# Ionic Onsager coefficients and the golden rule in a binary molten salt

## 1. Premises and conventions

I take a melt of two ionic species, $i=+,-$, without solvent, and ask how much of its matrix of transport coefficients is fixed by the conductivity. My premises are these.

- **P1.** The ions are classical point masses. Species $i$ has $N_i$ ions of mass $m_i$ and fixed charge $z_ie$, where $e$ is the elementary charge and $z_+>0>z_-$. They fill a periodic box of volume $V$, which is neutral: $z_+N_++z_-N_-=0$.
- **P2.** The Hamiltonian $H_0$ is the kinetic energy plus a potential energy that depends on the positions through their differences and is symmetric in like ions. No wall or magnetic field acts. The Coulomb sum contains no macroscopic depolarisation term, so a uniform applied field $E$ is the macroscopic field in the melt.
- **P3.** The unperturbed state is canonical at temperature $T$, homogeneous and isotropic. Angle brackets denote its averages, and $\beta=1/k_BT$.
- **P4.** I work to first order in uniform, steady applied forces. The time integrals of the velocity correlations converge when the large-system limit is taken before the long-time limit. The conductivity and the self-diffusion coefficients are positive.

I use molar quantities: $c_i=N_i/(N_AV)$, $M_i=N_Am_i$, $F=N_Ae$ and $R=N_Ak_B$. The indices $a,b$ label individual ions. With $m_{\rm tot}=\sum_a m_a$, the centre-of-mass velocity is $\mathbf v_{\rm cm}=\sum_a m_a\mathbf v_a/m_{\rm tot}$, and $\mathbf u_a=\mathbf v_a-\mathbf v_{\rm cm}$ is a velocity in the barycentric frame. The barycentric molar flux is

$$\mathbf J_i=\frac{1}{N_AV}\sum_{a\in i}\mathbf u_a . \tag{1}$$

If a force $\mathbf X_j$ acts per mole of species $j$, the Onsager coefficients are defined by the steady mean flux, which I mark with a bar:

$$\bar{\mathbf J}_i=\sum_j L_{ij}\mathbf X_j . \tag{2}$$

The electric current density is $\mathbf I=F\sum_i z_i\mathbf J_i$. Passing to a frame that moves with velocity $\mathbf U$ changes each flux by $-c_i\mathbf U$ and the current by $-F\mathbf U\sum_i z_ic_i$, which vanishes by P1. The current is therefore independent of the frame, although its division between the species is not.

## 2. The Green–Kubo formula

From time zero I apply a force $X_j/N_A$ along $x$ to every ion of species $j$. The phase-space density $f$ obeys the Liouville equation

$$\frac{\partial f}{\partial t}+\mathcal Lf=-\sum_j\frac{X_j}{N_A}\sum_{a\in j}\frac{\partial f}{\partial p_a^x}.$$

Here $\mathcal L$ generates the unperturbed motion, so that a phase function evolves as $A(t)=e^{\mathcal Lt}A$. I write $f=f_0+\delta f$ with $f_0\propto e^{-\beta H_0}$. Since $\mathcal Lf_0=0$ and $\partial f_0/\partial p_a^x=-\beta v_a^xf_0$, the first-order equation is

$$\frac{\partial\,\delta f}{\partial t}+\mathcal L\,\delta f=\beta f_0W,\qquad W=V\sum_jX_j\left(J_j^x+c_jv_{\rm cm}^x\right).$$

The quantity $W$ is the power of the applied forces, rewritten with (1). The solution that vanishes at $t=0$ is

$$\delta f(t)=\beta f_0\int_0^tW(-s)\,ds .$$

To verify it, I note that the time derivative of the integral is $W(-t)$, while $\mathcal L$ acting on it gives $W(0)-W(-t)$.

Next I multiply by $J_i^x$ and integrate over phase space. The equilibrium flux is zero, and stationarity lets me shift both time arguments by $s$:

$$\bar J_i^x(t)=\beta V\sum_jX_j\int_0^t\left\langle J_i^x(s)\left[J_j^x(0)+c_jv_{\rm cm}^x\right]\right\rangle ds .$$

The kinetic energy splits into $\tfrac12m_{\rm tot}v_{\rm cm}^2+\tfrac12\sum_am_au_a^2$. Hence $\mathbf v_{\rm cm}$ has zero mean and is statistically independent of the positions and of the $\mathbf u_a$. By P2 it does not enter their relative motion either, so the term containing it averages to zero. I let $t\to\infty$, use isotropy to replace the $xx$ product by a third of the scalar product, and compare with (2):

$$L_{ij}=\frac{V}{3k_BT}\int_0^\infty\langle\mathbf J_i(t)\cdot\mathbf J_j(0)\rangle\,dt . \tag{3}$$

Both fluxes change sign under time reversal, which leaves $H_0$ unchanged. Using this first and stationarity second, I get

$$\langle\mathbf J_i(t)\cdot\mathbf J_j(0)\rangle=\langle\mathbf J_i(-t)\cdot\mathbf J_j(0)\rangle=\langle\mathbf J_j(t)\cdot\mathbf J_i(0)\rangle .$$

This is Onsager reciprocity, $L_{ij}=L_{ji}$.

## 3. Conductivity and the Nernst–Einstein deviation

In an electric field $\mathbf X_j=z_jF\mathbf E$. Inserting (2) into the current and writing $\bar{\mathbf I}=\sigma\mathbf E$ gives

$$\sigma=F^2\sum_{ij}z_iz_jL_{ij}. \tag{4}$$

With (1), the integrand of (3) becomes a double sum over ions, which I split into terms with $a=b$ and terms with $a\ne b$. Each term of the first kind defines the self-diffusion coefficient of its species,

$$D_i=\frac13\int_0^\infty\langle\mathbf u_a(t)\cdot\mathbf u_a(0)\rangle\,dt,\qquad a\in i .$$

There are $N_i$ equal terms of this kind, and together they contribute $N_iD_i/(N_A^2Vk_BT)=c_iD_i/RT$. Thus

$$L_{ij}=\frac{c_iD_i}{RT}\,\delta_{ij}+L_{ij}^{\rm d}, \tag{5}$$

with the distinct-ion part

$$L_{ij}^{\rm d}=\frac{1}{3N_A^2Vk_BT}\sum_{a\in i}\;\sum_{b\in j,\;b\ne a}\int_0^\infty\langle\mathbf u_a(t)\cdot\mathbf u_b(0)\rangle\,dt .$$

Substituting (5) into (4), I obtain

$$\sigma=\sigma_{\rm NE}(1-\Delta), \tag{6}$$

$$\sigma_{\rm NE}=\frac{F^2}{RT}\sum_iz_i^2c_iD_i,\qquad \Delta=-\frac{F^2}{\sigma_{\rm NE}}\sum_{ij}z_iz_jL_{ij}^{\rm d}.$$

The Nernst–Einstein conductivity $\sigma_{\rm NE}$ collects the self terms, and $\Delta$ collects the velocity correlations of distinct ions. In my sign convention a positive $\Delta$ means a conductivity below $\sigma_{\rm NE}$.

Distinct ions are correlated already at equal times. The Maxwell distribution gives $\langle v_a^xv_b^x\rangle=k_BT\delta_{ab}/m_a$, and therefore $\langle v_a^xv_{\rm cm}^x\rangle=\langle(v_{\rm cm}^x)^2\rangle=k_BT/m_{\rm tot}$. It follows that

$$\langle u_a^xu_b^x\rangle=k_BT\left(\frac{\delta_{ab}}{m_a}-\frac1{m_{\rm tot}}\right). \tag{7}$$

For $N$ ions each distinct pair has a covariance of order $1/N$. There are of order $N^2$ such pairs, so at equal times their sum for any pair of species is of the same order as the sum of the self terms.

## 4. Momentum conservation

By P2 the internal forces sum to zero, and by P1 a uniform electric field exerts no net force. The total momentum is thus conserved even with the field on: the barycentric frame is inertial, and a melt whose centre of mass starts at rest keeps it at rest. In this frame $\sum_am_a\mathbf u_a=0$, which by (1) reads

$$M_+\mathbf J_+(t)+M_-\mathbf J_-(t)=0$$

at every instant. I take the scalar product with $\mathbf J_j(0)$, average, and integrate as in (3):

$$\sum_iM_iL_{ij}=0\qquad\text{for each }j. \tag{8}$$

For $K$ species a symmetric matrix has $K(K+1)/2$ entries, and (8) imposes $K$ conditions, leaving $K(K-1)/2$. Three coefficients would remain if a solvent were present. In the binary melt one remains.

Explicitly, $j=+$ gives $L_{+-}=-(M_+/M_-)L_{++}$, and $j=-$ gives $L_{--}=-(M_+/M_-)L_{+-}$. With the abbreviation $\Lambda=L_{++}/M_-^2$ these become

$$L_{++}=\Lambda M_-^2,\qquad L_{+-}=-\Lambda M_+M_-,\qquad L_{--}=\Lambda M_+^2 .$$

The sum in (4) is then a perfect square,

$$\sigma=F^2\Lambda Q^2,\qquad Q=z_+M_--z_-M_+ .$$

The signs of the valences make $Q$ positive, so I can eliminate $\Lambda$:

$$\begin{pmatrix}L_{++}&L_{+-}\\L_{-+}&L_{--}\end{pmatrix}=\frac{\sigma}{F^2Q^2}\begin{pmatrix}M_-^2&-M_+M_-\\-M_+M_-&M_+^2\end{pmatrix}. \tag{9}$$

Under P1–P4 the conductivity, the masses and the valences fix every Onsager coefficient. Moreover, the distinct parts cannot all vanish. If they did, (5) would turn the left side of (8) into $M_jc_jD_j/RT$, which is positive.

## 5. The golden rule

I define the transport number as the share of the current carried by one species in the barycentric frame, $t_i=z_iF\bar J_i/(\sigma E)$. From (2) and (9),

$$\bar J_+=FE\,(z_+L_{++}+z_-L_{+-})=\frac{\sigma E}{F}\frac{M_-}{Q},\qquad \bar J_-=-\frac{\sigma E}{F}\frac{M_+}{Q}.$$

The conductivity cancels from the ratio, leaving $t_+=z_+M_-/Q$ and $t_-=-z_-M_+/Q$, whose sum is one. For a 1:1 salt, with $z_\pm=\pm1$, this is the golden rule:

$$t_+=\frac{M_-}{M_++M_-},\qquad t_-=\frac{M_+}{M_++M_-}. \tag{10}$$

The lighter ion carries the larger share, whatever the temperature and the interionic potential.

To see why the interactions drop out, I introduce the species velocities $w_i=J_i/c_i$ along the field. Neutrality gives $I=Fz_+c_+(w_+-w_-)$. In a frame moving with the weighted mean $U=(1-\theta)w_++\theta w_-$, the cation velocity is $w_+-U=\theta(w_+-w_-)$, so the cation share of the current is $\theta$. The transport number of a binary melt therefore equals the weight that the chosen frame gives to the anions. In the anion frame it is one. In the barycentric frame it is the anion mass fraction, which is (10).

## 6. The distinct terms of a 1:1 salt

I now set $c_+=c_-=c$ and express everything as a diffusion coefficient:

$$D_{ij}^{\rm d}=\frac{RT}{c}L_{ij}^{\rm d},\qquad D_\sigma=\frac{RT\sigma}{F^2c}=(D_++D_-)(1-\Delta).$$

By (10), the entries of (9) are $\sigma/F^2$ times $t_+^2$, $-t_+t_-$ and $t_-^2$. Subtracting the self parts according to (5) gives

$$D_{++}^{\rm d}=t_+^2D_\sigma-D_+,\qquad D_{--}^{\rm d}=t_-^2D_\sigma-D_-,\qquad D_{+-}^{\rm d}=-t_+t_-D_\sigma , \tag{11}$$

and the deviation in (6) becomes

$$\Delta=\frac{-D_{++}^{\rm d}-D_{--}^{\rm d}+2D_{+-}^{\rm d}}{D_++D_-}. \tag{12}$$

I draw two consequences. First, $D_{+-}^{\rm d}$ is negative in any conducting binary melt. The barycentric cation–anion correlation thus raises the conductivity, and a positive $\Delta$ requires a negative sum of like-ion terms that outweighs it.

Second, in the limit $M_+/M_-\to0$ at fixed $D_\pm$ and $D_\sigma$, I find $D_{+-}^{\rm d}\to0$, $D_{--}^{\rm d}\to-D_-$ and $D_{++}^{\rm d}\to D_\sigma-D_+$. The heavy species then defines the frame. Its distinct part cancels its self part, although each heavy ion still diffuses.

## 7. A solvable check

To show that momentum conservation leaves $\Delta$ open, I replace the Hamiltonian motion by a friction model with $n$ ions of each sign and unit valences. Every pair exerts equal and opposite forces proportional to its relative velocity. The coefficient is $g/n$ for unlike pairs and $g_\pm/n$ for like pairs, with $g>0$ and $g_\pm\ge0$. White-noise forces, also equal and opposite within each pair, maintain the Maxwell distribution.

For one Cartesian component of a cation velocity, averaged over the noise,

$$m_+\dot u_a=-g_+(u_a-w_+)-g(u_a-w_-)+eE,$$

and the anion equation follows by exchanging the labels and reversing the charge. I define $w=w_+-w_-$, the reduced mass $\mu=m_+m_-/(m_++m_-)$, and the deviation $\delta u_a=u_a-w_\pm$ of an ion from its species mean. Averaging over each species and subtracting decouples the equations:

$$\mu\dot w=-gw+eE,\qquad m_\pm\,\delta\dot u_a=-(g+g_\pm)\,\delta u_a .$$

The steady state has $w=eE/g$, and $I=new/V$ gives $\sigma=ne^2/(Vg)$, that is, $D_\sigma=k_BT/g$.

At zero field the correlations decay by the same equations. From (7) their initial values are $\langle w^2\rangle=k_BT/(n\mu)$, $\langle\delta u_a^2\rangle=(1-1/n)k_BT/m_\pm$ and $\langle w\,\delta u_a\rangle=0$. The time integral of $\langle w(t)w(0)\rangle$ is therefore $k_BT/(ng)$. With $w_\pm=\pm t_\pm w$, equations (3) and (4) return $\sigma=ne^2/(Vg)$, in agreement with the direct response. Writing $u_a=\delta u_a\pm t_\pm w$, I also obtain

$$D_\pm=\left(1-\frac1n\right)\frac{k_BT}{g+g_\pm}+\frac{t_\pm^2k_BT}{ng}. \tag{13}$$

For $n\to\infty$ and $g_+=g_-=g_0$, this gives $\Delta=(g-g_0)/(2g)$. The deviation takes either sign as the frictions vary, while the transport numbers keep the values (10).

## 8. Illustration: a model of molten LiCl

I take the masses 6.94 amu for lithium and 35.45 amu for chlorine, a ratio of 5.11. Equation (10) gives $t_+=$ 0.836 and $t_-=$ 0.164 from these masses alone.

For the rest I assume round parameters of a model melt: $T=$ 900 K, $c=$ 0.035 mol/cm³, $D_+=$ 10 nm²/ns, $D_-=$ 5 nm²/ns and $\sigma=$ 500 S/m. The numbers that follow belong to this model.

Equation (6) gives $\sigma_{\rm NE}=$ 653 S/m and $\Delta=$ 0.234, and the conductivity corresponds to $D_\sigma=$ 11.5 nm²/ns. By (13), the large-$n$ friction model realises these values with the positive ratios $g_+/g=D_\sigma/D_+-1=$ 0.148 and $g_-/g=D_\sigma/D_--1=$ 1.30. Equations (9), (11) and (12) then give the table, whose last entry counts both orders of the unlike pair.

| Pair | $L_{ij}$ in mol²/(J m s) | $D_{ij}^{\rm d}$ in nm²/ns | Contribution to $\Delta$ |
|---|---|---|---|
| Li⁺–Li⁺ | 3.76 × 10⁻⁸ | −1.97 | 0.131 |
| Cl⁻–Cl⁻ | 1.44 × 10⁻⁹ | −4.69 | 0.313 |
| Li⁺–Cl⁻ | −7.35 × 10⁻⁹ | −1.57 | -0.210 |

The chloride–chloride term is the largest contribution to $\Delta$, and it cancels 93.8 percent of the chloride self term. The lithium–chloride term has the opposite sign and offsets part of it. The self terms by themselves would assign lithium the share $D_+/(D_++D_-)=$ 0.667 of the current; with the distinct terms that momentum conservation requires, its barycentric share is 0.836.

The contribution of each kind of pair to $\Delta$, from (11) and (12), is plotted against the mass ratio $M_+/M_-$ at fixed $D_+=$ 10 nm²/ns, $D_-=$ 5 nm²/ns and $D_\sigma=$ 11.5 nm²/ns, with the tabulated values lying on the line marked LiCl. The sum stays at $\Delta=$ 0.234, but the masses decide how it is divided, and either like-ion contribution turns negative when that ion is light enough. The cation–anion contribution is negative throughout, is largest in magnitude at equal masses, and tends to zero when one species is heavy enough to define the frame.

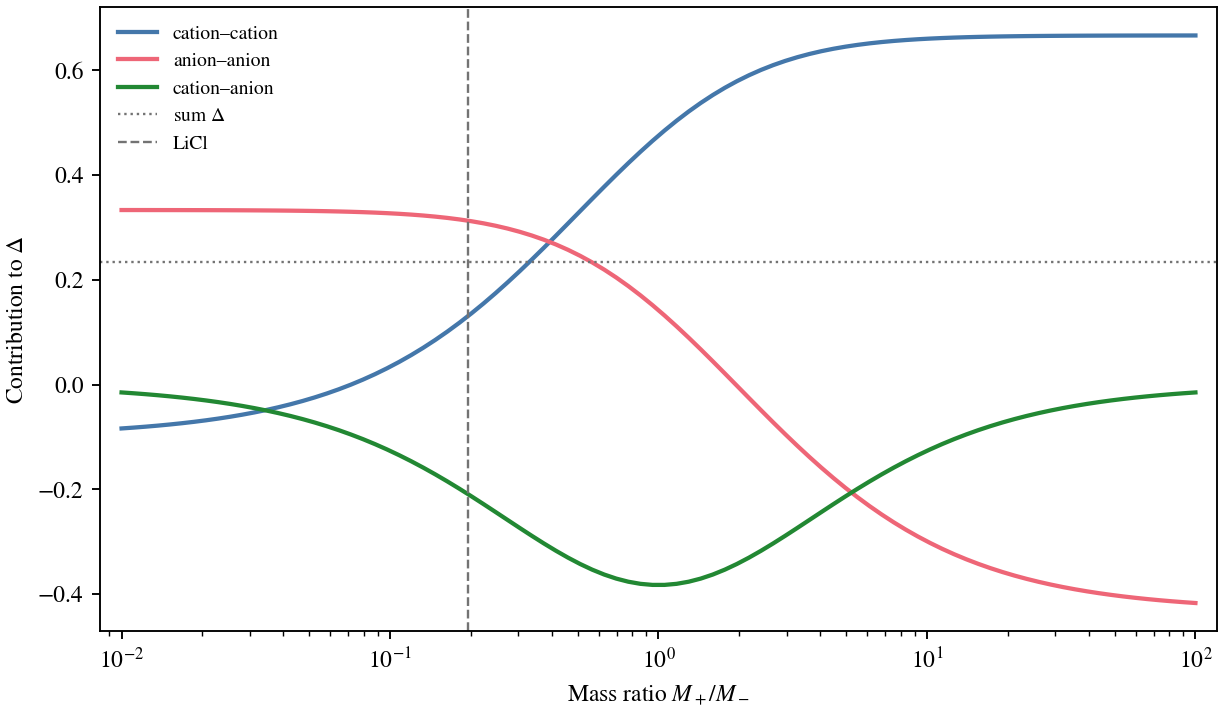

